On a plot with two logarithmic axes, a power law $y \propto x^m$ is a straight line, and its slope $m$, counted in decades up per decade across, is the exponent. Reading such a figure means measuring slopes and asking what changes where a line bends.

Here the subject is silicon that has been bombarded with dopant ions. The damage leaves clusters of surplus silicon atoms. During heating, the clusters release these atoms, which speed up the dopant's diffusion until they are lost at the surface. The curves come from a model with constants close to those of boron in silicon. Each holds one temperature. The vertical axis shows the extra diffusivity multiplied by the time it acts.

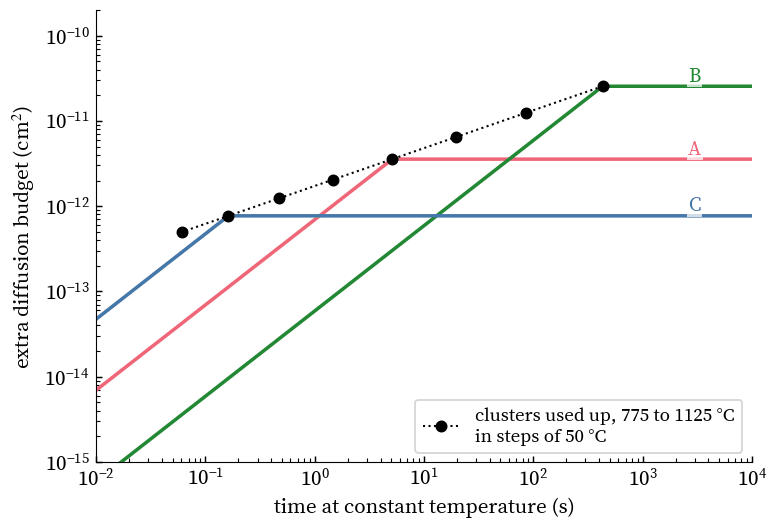

**Start with one curve.** Follow A from the left. It climbs one decade per decade, so $m=1$: the extra diffusion runs at a constant rate. At the black dot the clusters are used up, and the extra budget stops growing.

**Put temperatures on the curves.** Hotter clusters dissolve sooner, so the leftmost dot belongs to 1125 °C. Count to the right in steps of 50 °C to find the temperatures of C, A and B.

**Now measure the dotted line.** From end to end, the time grows from about 0.06 s to 430 s, or 3.9 decades. The budget grows from about $5\times10^{-13}$ to $2.5\times10^{-11}$ cm², or 1.7 decades. The slope is $1.7/3.9\approx0.44$, so

$$B_\text{final}\propto\tau^{0.44},$$

where $\tau$ is the clusters' lifetime and $B_\text{final}$ the height of the plateau.

The line is straight because both quantities depend exponentially on $1/T$: in the model $\tau\propto e^{3.20\,\text{eV}/kT}$ and $B_\text{final}\propto e^{1.42\,\text{eV}/kT}$, with $k$ Boltzmann's constant and $T$ the absolute temperature. Eliminating $T$ leaves the exponent $1.42/3.20=0.44$.

Cool the sample until the clusters last ten times longer, and the extra diffusion runs about 3.6 times slower, yet its total rises about 2.8 times. Slower diffusion wins because it lasts so much longer.

**Use the crossings.** Find where B overtakes A. For shorter anneals the cooler sample gains less extra diffusion; for longer ones it gains more. Ordinary diffusion is not counted here. It continues after the bend and is faster when hot, so a low plateau does not promise a narrow dopant profile after a long anneal.

**A new case.** Take 825 °C, with twice as many clusters but the same rate of loss to the surface. Where does the curve bend, and how high is its plateau?

Start at the second dot from the right. The rate is unchanged, but it lasts twice as long, so move the dot up a line of slope 1, doubling both coordinates. The bend comes at about 170 s, above the dotted line. Now compare the new plateau with the three drawn: which one does it almost match?

Time and hardware: the calculation behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
